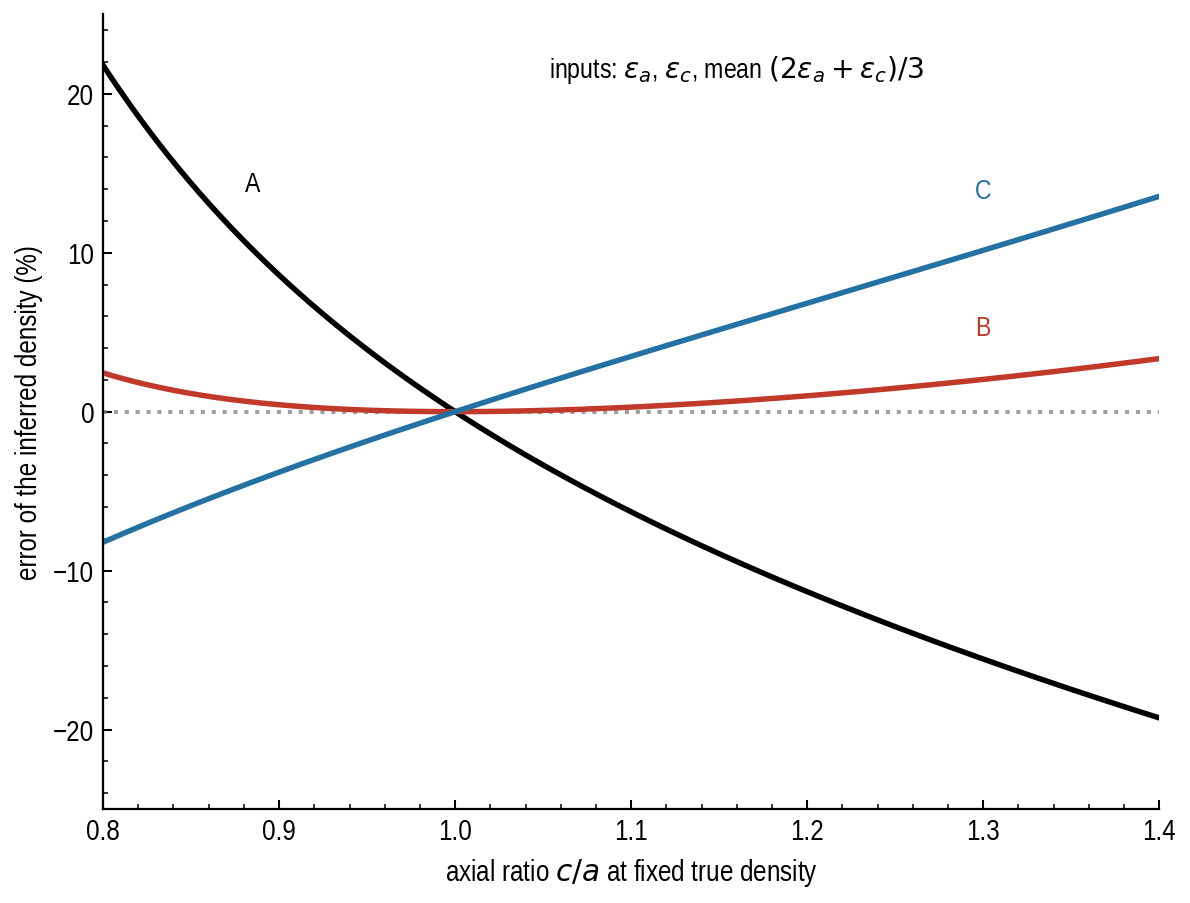

Two of these curves cut straight through zero at $c/a=1$. The red one, B, only touches it. That difference comes from a constraint on the electric fields inside a crystal.

The model is a simple tetragonal lattice of identical point dipoles, stretched or squashed at fixed density. Its density is inferred from a permittivity $\varepsilon$ with the Clausius–Mossotti relation, which assumes that the dipoles' contribution to the local field is $\tfrac13 P/\varepsilon_0$ in every direction, where $P$ is the polarization. In a tetragonal lattice the $\tfrac13$ becomes $L_c$ along the $c$ axis and $L_a$ along each of the two $a$ axes.

Which curve uses which permittivity? Stretching $c$ moves head-to-tail neighbours apart and side-by-side neighbours together. Both changes weaken the local field along $c$, so $\varepsilon_c$ falls and the inferred density comes out too low: this is curve A. Curve C must then be $\varepsilon_a$, and B the mean.

Now compare sizes. At $c/a=1.1$, A is about 6% low and C about 3.5% high, close to two to one. The reason is a sum rule, $2L_a+L_c=1$: whatever $L_c$ loses, the two $a$ axes share equally. The mean counts $\varepsilon_a$ twice, so the first-order changes cancel. What survives is second order: from $c/a=1.1$ to $1.2$ the stretch doubles, but B more than triples.

Why does B never dip below zero? Along each axis

$$\varepsilon_i-1=\frac{X}{1-XL_i},$$

where $X$ is proportional to density. This curves upward as a function of $L_i$, so unequal factors averaging $\tfrac13$ always give a mean permittivity above the cubic value. Squashing and stretching therefore both make the density look too high.

The cancellation has its price: the remainder grows with $X$. Here $X=0.714$, and B is at 0.3% for $c/a=1.1$; with $X=2.0$ the same lattice shape would give 4.3%.